\section*{Hall conductivity of filled Landau levels}

\textbf{Lecturer:} We fix the premises first. Noninteracting electrons of charge $-e$, with $e>0$, and isotropic effective mass $m$ move in the $xy$ plane without disorder. The fields are uniform: $\mathbf B=B\hat{\mathbf z}$ with $B>0$, and $\mathbf E=E\hat{\mathbf x}$, so the electric potential energy is $+eEx$. Units are SI, and conductivity is defined by $j_i=\sum_j\sigma_{ij}E_j$. With $\mathbf A=(0,Bx,0)$ the Hamiltonian is
\begin{equation}
H=\frac{p_x^2+(p_y+eBx)^2}{2m}+eEx .
\label{eq:H}
\end{equation}
The $y$ direction is periodic with length $L_y$.

\subsection*{Problem 1: the levels}

Find the eigenstates and energies of \eqref{eq:H} for arbitrary $E$.

\paragraph{Solution.}

\textbf{Student:} The term $eEx$ grows without limit as $x$ grows. Shouldn't I expand in powers of $E$ and worry about convergence?

\textbf{Lecturer:} No expansion is needed. $H$ does not contain $y$, so take $\psi=e^{iky}\varphi(x)/\sqrt{L_y}$ and replace $p_y$ by $\hbar k$. Define
\begin{equation}
\omega_c=\frac{eB}{m},\qquad \ell^2=\frac{\hbar}{eB},\qquad x_k=-k\ell^2 .
\end{equation}
The potential for $\varphi$ is then a parabola plus a linear term.

\textbf{Student:} So I complete the square. The minimum of $\tfrac12m\omega_c^2(x-x_k)^2+eEx$ lies where $m\omega_c^2(x-x_k)=-eE$, which gives
\begin{equation}
X_k=x_k-\frac{eE}{m\omega_c^2}=-k\ell^2-\frac{mE}{eB^2}.
\label{eq:X}
\end{equation}

\textbf{Lecturer:} And the value at the minimum is $eEX_k$ plus $\tfrac12m\omega_c^2(eE/m\omega_c^2)^2=\tfrac12m(E/B)^2$. Hence
\begin{equation}
\tfrac12m\omega_c^2(x-x_k)^2+eEx=\tfrac12m\omega_c^2(x-X_k)^2+eEX_k+\tfrac12m\left(\frac EB\right)^2 .
\end{equation}
This is a harmonic oscillator centred at $X_k$, with the same frequency as at $E=0$. Its eigenfunctions are the oscillator functions $\varphi_n(x-X_k)$, $n=0,1,2,\dots$, and
\begin{equation}
\mathcal E_{n}(k)=\hbar\omega_c\left(n+\tfrac12\right)+eEX_k+\tfrac12m\left(\frac EB\right)^2 .
\label{eq:levels}
\end{equation}

\textbf{Student:} I did it with $x_k$ and found $-\tfrac12m(E/B)^2$. One of us has a sign wrong.

\textbf{Lecturer:} Neither has. By \eqref{eq:X}, $eEX_k=eEx_k-m(E/B)^2$. Inserting this in \eqref{eq:levels} turns the last term into $-\tfrac12m(E/B)^2$. The sign depends on which centre multiplies $eE$; the energy is the same.

\subsection*{Problem 2: the drift}

Find the mean velocity in each state of Problem 1.

\paragraph{Solution.}

\textbf{Lecturer:} The velocity operators are $v_x=p_x/m$ and $v_y=(p_y+eBx)/m$. The oscillator function is symmetric in probability about its centre, so $\langle x\rangle=X_k$. Since $\hbar k=-eBx_k$,
\begin{equation}
\langle v_y\rangle=\frac{\hbar k+eBX_k}{m}=\omega_c(X_k-x_k)=-\frac EB .
\label{eq:drift}
\end{equation}

\textbf{Student:} The displacement $X_k-x_k$ is proportional to $m$. I'd expect the mass to survive.

\textbf{Lecturer:} It is multiplied by $\omega_c$, which is proportional to $1/m$, and the product has no mass in it.

\textbf{Student:} But the energy has a term quadratic in $E$. Surely that gives a nonlinear velocity?

\textbf{Lecturer:} Use the other route, the group velocity. The quadratic term does not depend on $k$, so
\begin{equation}
\frac1\hbar\frac{\partial\mathcal E_n}{\partial k}=\frac{eE}{\hbar}\frac{\partial X_k}{\partial k}=-\frac{eE\ell^2}{\hbar}=-\frac EB .
\end{equation}
The quadratic term drops out, and the result agrees with \eqref{eq:drift}. It is also the $y$ component of $\mathbf E\times\mathbf B/B^2$, because $\hat{\mathbf x}\times\hat{\mathbf z}=-\hat{\mathbf y}$.

\textbf{Student:} And along the electric field?

\textbf{Lecturer:} The function $\varphi_n$ can be chosen real and vanishes at infinity, so
\begin{equation}
\langle v_x\rangle=-\frac{i\hbar}{m}\int_{-\infty}^{\infty}\varphi_n\varphi_n'\,dx
=-\frac{i\hbar}{2m}\Big[\varphi_n^2\Big]_{-\infty}^{\infty}=0 .
\end{equation}
Every state drifts at speed $E/B$ at right angles to $\mathbf E$, whatever its $n$ and $k$.

\subsection*{Problem 3: the number of states}

Count the states per area in one level, where a level means one $n$ with one spin and one valley.

\paragraph{Solution.}

\textbf{Lecturer:} Periodicity gives $k=2\pi j/L_y$ with integer $j$. By \eqref{eq:X}, neighbouring centres are separated by
\begin{equation}
\Delta X=\frac{2\pi\ell^2}{L_y}=\frac{h}{eBL_y}.
\end{equation}
A strip of width $L_x$ therefore holds $L_x/\Delta X$ centres, up to a rounding of less than one state. Divided by the area, and for $L_xL_y\to\infty$, this gives
\begin{equation}
n_1=\frac{eB}{h}=\frac1{2\pi\ell^2}.
\label{eq:count}
\end{equation}

\textbf{Student:} The electric field moves the centres. Doesn't it push some states out of the strip?

\textbf{Lecturer:} It moves all centres by the same amount, $-mE/(eB^2)$. As many enter at one side as leave at the other, again up to rounding by one. The spacing $\Delta X$ contains neither $E$ nor $m$, so the density \eqref{eq:count} contains neither.

\subsection*{Problem 4: the conductivity}

Let $\nu$ levels be completely filled and all others empty. Find the conductivity and resistivity tensors.

\paragraph{Solution.}

\textbf{Student:} I multiply charge, density and velocity. The density is $\nu eB/h$, so
\begin{equation}
j_y=(-e)\,\frac{\nu eB}{h}\left(-\frac EB\right)=\nu\frac{e^2}{h}E,\qquad j_x=0 .
\label{eq:j}
\end{equation}
The magnetic field cancels as well.

\textbf{Lecturer:} It does, at fixed $\nu$. From \eqref{eq:j} we read $\sigma_{yx}=\nu e^2/h$ and $\sigma_{xx}=0$. The plane is isotropic, so turning the experiment by a right angle supplies the other column:
\begin{equation}
\sigma=\frac{\nu e^2}{h}\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad
|\sigma_{xy}|=\frac{\nu e^2}{h}.
\label{eq:sigma}
\end{equation}
No power of $E$ was dropped on the way, so the current is linear in $E$ to all orders under the stated premises.

\textbf{Student:} Zero longitudinal conductivity is an insulator. Then the longitudinal resistivity must be infinite.

\textbf{Lecturer:} Invert the matrix instead of its element:
\begin{equation}
\rho=\sigma^{-1}=\frac{h}{\nu e^2}\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
\label{eq:rho}
\end{equation}
Both $\sigma_{xx}$ and $\rho_{xx}$ vanish. The current is perpendicular to the field, so $\mathbf j\cdot\mathbf E=0$ and no power is dissipated.

\textbf{Student:} Then we've explained the Hall plateaus.

\textbf{Lecturer:} We haven't. Equation \eqref{eq:drift} holds for each occupied state, whether or not its level is full. For any electron density $n_s$ in these states,
\begin{equation}
j_y=\frac{n_se}{B}E .
\label{eq:any}
\end{equation}
At fixed $B$ this rises in a straight line with $n_s$, with no plateau. What we have derived is the value on that line at $n_s=\nu eB/h$.

\subsection*{Problem 5: a Si(100) MOSFET at filling four}

Model the inversion layer of a Si(100) MOSFET at 18 T by one occupied subband with two spins and two valleys. Assume an in-plane mass of 0.2 free-electron masses in both valleys, a $g$ factor of 2 and a valley splitting of 1 meV. The filling is $\nu=4$, and the in-plane electric field is 100 V/m. Identify the filled levels, then find the electron density, the Hall conductivity and resistivity, and the current density.

\paragraph{Solution.}

\textbf{Student:} Filling four means $n=0,1,2,3$ are full. Each carries two spins and two valleys, so I get $16e^2/h$.

\textbf{Lecturer:} You've counted spin and valley twice. In \eqref{eq:j}, $\nu$ counts levels that each have one spin and one valley. One orbital index $n$ supplies $2\times2=4$ of them, so four filled levels can all belong to $n=0$.

\textbf{Student:} Can, or do? The splittings could pull an $n=1$ level below an $n=0$ level.

\textbf{Lecturer:} We check it at $E=0$. The four levels of one $n$ have energies
\begin{equation}
\hbar\omega_c\left(n+\tfrac12\right)\pm\tfrac12g\mu_BB\pm\tfrac12\Delta_v ,
\end{equation}
with independent signs and valley splitting $\Delta_v$. The gap from the highest $n=0$ level to the lowest $n=1$ level is
\begin{equation}
\Delta=\hbar\omega_c-g\mu_BB-\Delta_v .
\label{eq:gap}
\end{equation}
In the model $\hbar\omega_c$ is 10.4 meV and $g\mu_BB$ is 2.08 meV, which leaves $\Delta$ at 7.34 meV. It is positive, so the ground state at $\nu=4$ fills the four $n=0$ levels and nothing else. We keep these levels filled when the in-plane field is present.

\textbf{Student:} Do the spin and valley energies alter the drift?

\textbf{Lecturer:} They are constants added to \eqref{eq:levels}. Their derivative with respect to $k$ is zero, so all four levels drift at $E/B$, here 5.56 m/s. The density follows from \eqref{eq:count}:
\begin{equation}
n_s=4\,\frac{eB}{h}.
\end{equation}
That is 1.74 × 10¹² cm$^{-2}$, a quarter of it in each level.

\textbf{Student:} Then from \eqref{eq:sigma} and \eqref{eq:rho},
\begin{equation}
|\sigma_{xy}|=\frac{4e^2}{h},\qquad |\rho_{xy}|=\frac{h}{4e^2},\qquad \sigma_{xx}=\rho_{xx}=0 .
\end{equation}
The conductivity is 1.5496 × 10⁻⁴ $\Omega^{-1}$ and the resistivity is 6453.2 $\Omega$ per square. The current density along $+y$ is 0.0155 A/m.

\textbf{Lecturer:} Equation \eqref{eq:any} gives the same current density from $n_s$ and the drift speed.

\textbf{Student:} Your mass was assumed, though. Suppose it's twice as large.

\textbf{Lecturer:} Then $\hbar\omega_c$ halves and the gap \eqref{eq:gap} falls to 2.13 meV. It stays positive, so the same four levels are filled. Their density is still $4eB/h$ and their drift speed is still $E/B$. The gap depends on the assumed mass; the Hall conductivity $4e^2/h$ does not.

The lowest $n=1$ level comes down to meet the highest $n=0$ level as the mass grows, and the two cross at 0.68 free-electron masses. The figure shows their energies at $E=0$ against the in-plane mass, with $B$ held at 18 T, $g$ at 2 and $\Delta_v$ at 1 meV. Both the assumed mass and its double lie to the left of the crossing, where the four $n=0$ levels are the lowest.

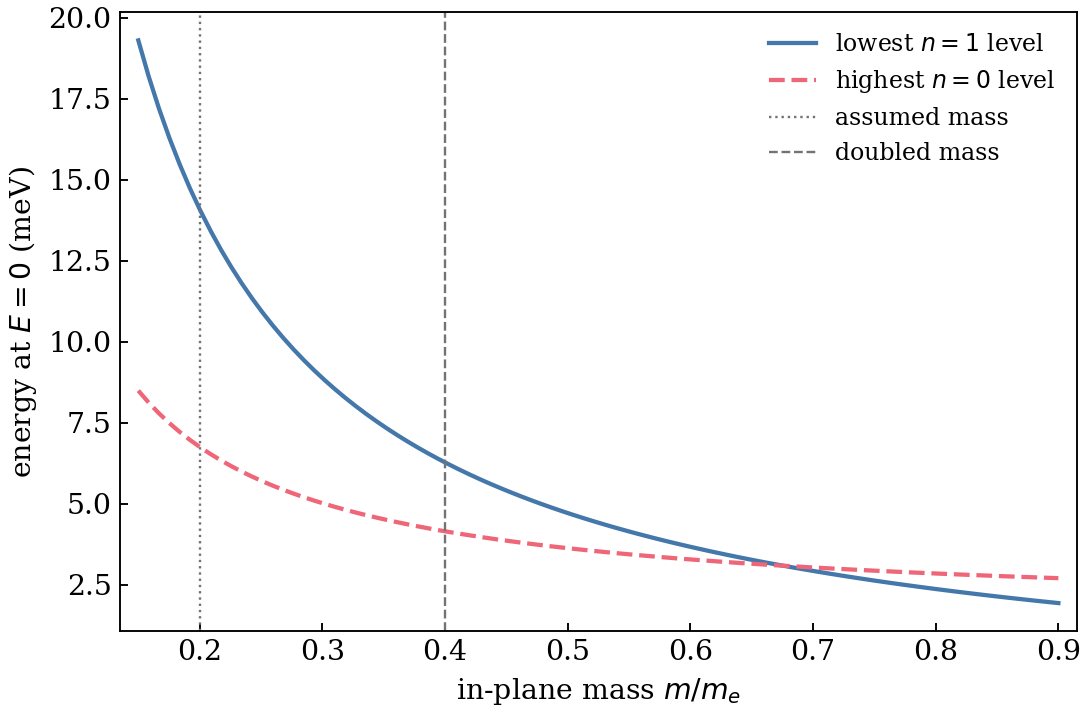

